White–Bird discrete GGA potential

STATEMENT

Let a generalised-gradient energy be evaluated on a grid as

E = (Ω/N) Σ_m f(n_m, g_m),

where n_m is the density at grid point R_m and g_m is the discrete gradient of n, formed by Fourier transform on the same grid. Define

v_m = (N/Ω) ∂E/∂n_m,  h_m = (∂f/∂g)_m.

Then

v_m = (∂f/∂n)_m − Σ_G iK(G)·h(G) exp(iG·R_m).  (1)

Here K(G) is the multiplier used in the discrete gradient. It equals G, except that an unpaired component is set to zero as specified below. Equation (1) is the derivative of the discrete energy itself. Once n(G) is known, it takes 3 + 3 + 1 = 7 scalar transforms, and it contains first derivatives of f alone.

If the gradient is instead a central difference with spacing a on a cubic grid, the corresponding result is

v_m = (∂f/∂n)_m − Σ_α [h_α(m+e_α) − h_α(m−e_α)]/(2a),  (2)

where α runs over x, y, z and e_α is one grid step along α.

PREMISES AND CONVENTIONS

1. The cell has volume Ω, lattice vectors a_i and reciprocal vectors b_j, with a_i·b_j = 2πδ_ij. The grid has N = N₁N₂N₃ points R_m = Σ_i (m_i/N_i) a_i.

2. The grid's reciprocal vectors are G = Σ_i q_i b_i, with integers −N_i/2 < q_i ≤ N_i/2. For any array u,

u(G) = (1/N) Σ_m u_m exp(−iG·R_m),  u_m = Σ_G u(G) exp(iG·R_m).

3. The multiplier is K(G) = Σ_i q̃_i b_i. Here q̃_i = q_i, except that q̃_i = 0 if q_i = N_i/2. The discrete derivative along α is

(D_α u)_m = Σ_G iK_α(G) u(G) exp(iG·R_m),  (3)

and g_m has the components (D_α n)_m.

4. The values n_m are real, positive and independent variables. The function f(n, g) is real and continuously differentiable in n and in the three components of g.

PROOF

Step 1: the derivative as a matrix. Inserting the definition of u(G) into (3) gives (D_α u)_l = Σ_m D_α(l,m) u_m, with

D_α(l,m) = (1/N) Σ_G iK_α(G) exp[iG·(R_l − R_m)].  (4)

Step 2: the multiplier is odd. The phase G·R_m = 2π Σ_i q_i m_i/N_i changes by a multiple of 2π when q_i is shifted by N_i. Reversing every q_i and returning it to the interval of premise 2 therefore permutes the set of G and reverses every phase, modulo 2π. An index q_i = N_i/2 returns to itself under this operation, and its contribution to K is zero. Every other index changes sign. Hence K(−G) = −K(G), where −G denotes the returned vector.

Step 3: the matrix is real and antisymmetric. Pairing G with −G in (4) cancels the cosine part and leaves

D_α(l,m) = −(1/N) Σ_G K_α(G) sin[G·(R_l − R_m)].  (5)

This is real. Exchanging l and m reverses the sine, so

D_α(l,m) = −D_α(m,l).  (6)

Step 4: the chain rule. The value n_m enters E through the first argument of f at point m and through the gradients at all points l. Since ∂g_α,l/∂n_m = D_α(l,m),

(N/Ω) ∂E/∂n_m = (∂f/∂n)_m + Σ_α Σ_l h_α,l D_α(l,m).  (7)

Step 5: transfer of the derivative. By (6), the last term of (7) is

−Σ_α Σ_l D_α(m,l) h_α,l = −Σ_α (D_α h_α)_m.

Writing D_α h_α by means of (3) gives (1). ∎

Step 6: the transform count. Three inverse transforms turn iK_α(G) n(G) into the components of g_m. The derivatives ∂f/∂n and h are then evaluated point by point. Three forward transforms give h_α(G). The scalar Σ_α iK_α(G) h_α(G) is summed in reciprocal space, and one inverse transform returns it to the grid.

CENTRAL DIFFERENCES

Consider a box of cubic grid points with Ω/N = a³. Let arrays vanish outside the box, and define

(D_α u)_m = [u(m+e_α) − u(m−e_α)]/(2a).

Its matrix has the element +1/(2a) for m = l+e_α, −1/(2a) for m = l−e_α, and zero otherwise. Exchanging l and m exchanges the two cases, so (6) holds. Steps 4 and 5 used no other property of D_α, and they give (2), with h set to zero outside the box.

On a periodic cubic grid, applying the same difference to exp(iG·R_m) multiplies it by

[exp(iG_α a) − exp(−iG_α a)]/(2a) = i sin(G_α a)/a.

Thus (1) also covers this case with K_α(G) = sin(G_α a)/a.

CONSEQUENCES

First-order consistency. For a small change δn_m, the definition of v_m gives δE = (Ω/N) Σ_m v_m δn_m to first order, at the given grid spacing.

Comparison with the continuum form. The continuum potential is v_c = ∂f/∂n − ∇·h. Expanding its divergence gives

∇·h = Σ_α (∂²f/∂n∂g_α) ∂_α n + Σ_αβ (∂²f/∂g_α∂g_β) ∂_α∂_β n.

This form requires second derivatives of f. Equations (1) and (2) avoid them by differentiating the computed array h.

ILLUSTRATION: A MODEL CO DENSITY

Hartree atomic units are used, with lengths in bohr; final potentials are converted to eV. The carbon centre is at the origin and the oxygen centre at (0, 0, d), with an assumed separation d = 2.1 bohr. The model valence density is

n(r) = 4(ζ_C/π)^(3/2) exp(−ζ_C |r−R_C|²) + 6(ζ_O/π)^(3/2) exp(−ζ_O |r−R_O|²),

with assumed exponents ζ_C = 0.6 and ζ_O = 1.0 bohr⁻². Each normalised Gaussian integrates to one, so the density contains ten electrons. The results below belong to this model.

Take the spin-unpolarised PBE exchange energy density

f = −C n^(4/3) F,  F = 1 + κ − κ/(1 + μp/κ),

C = (3/4)(3/π)^(1/3),  p = c|g|²/n^(8/3),  c = 1/[4(3π²)^(2/3)],

with κ = 0.804 and μ = 0.21951. Let F′ = dF/dp = μ/(1 + μp/κ)². At fixed g, ∂p/∂n = −8p/(3n); at fixed n, ∂p/∂g = 2cg/n^(8/3). Therefore

∂f/∂n = −(4/3) C n^(1/3) (F − 2pF′),

h = −2Cc n^(−4/3) F′ g.

The grid spacing is a = 0.3 bohr. Choose the point m = (2, 3, 4), at r = (2a, 3a, 4a), and a box that contains this point and all points up to two steps away along the axes or diagonally. The density there is 0.219 bohr⁻³.

The central differences of h, converted to eV, are:

x: 0.596 eV
y: 0.653 eV
z: −0.0674 eV

The local term ∂f/∂n is −15.369 eV. Subtracting the three differences according to (2) gives

v_m = −16.5497 eV.

A direct derivative of the discrete energy checks this value. Replace n_m by n_m + t and leave every other density value unchanged. The central gradient at m does not contain n_m, so f changes at m through its density argument. At m+e_α, g_α changes by −t/(2a); at m−e_α, it changes by +t/(2a). No other term of E changes. Differentiating the sum of these seven values of f at t = 0 gives

(1/a³) ∂E/∂n_m = −16.5497 eV,

in agreement with (2).

The continuum expression v_c, evaluated with analytic derivatives of the same density at the same point, gives −16.4530 eV. The difference v_m − v_c is −96.7 meV. At this spacing, v_c is therefore not the derivative of the discrete energy, whereas the potential from (2) is.

The comparison of v_m with v_c is extended here to other grid spacings, with the model density and the point r = (0.6, 0.9, 1.2) bohr held fixed. As a decreases, the potential from (2) approaches the continuum value; at a = 0.3 bohr the gap between them is the difference found above.

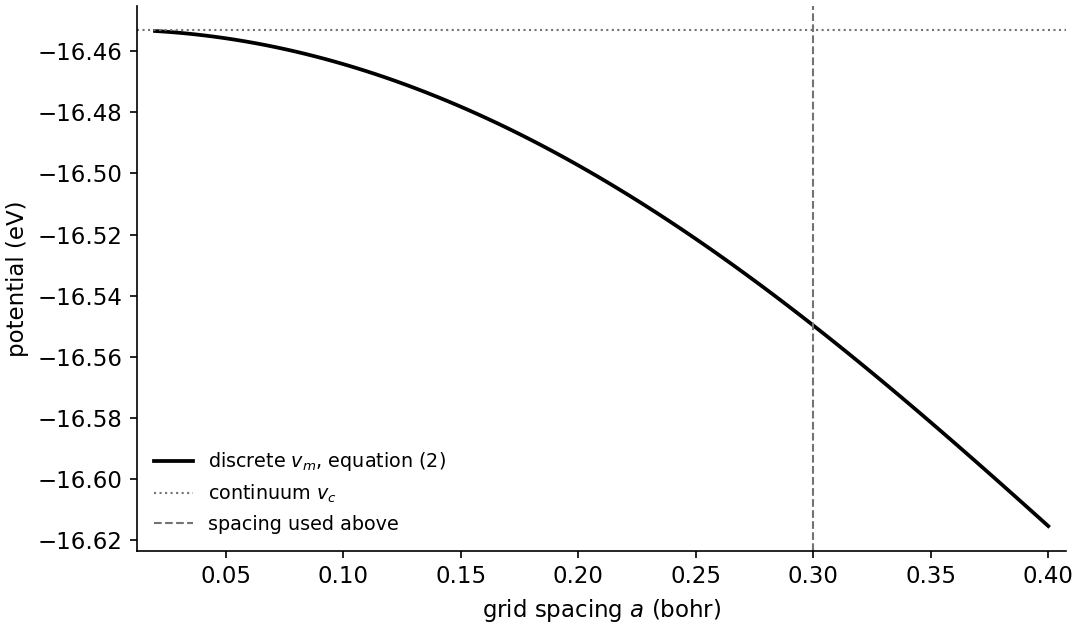

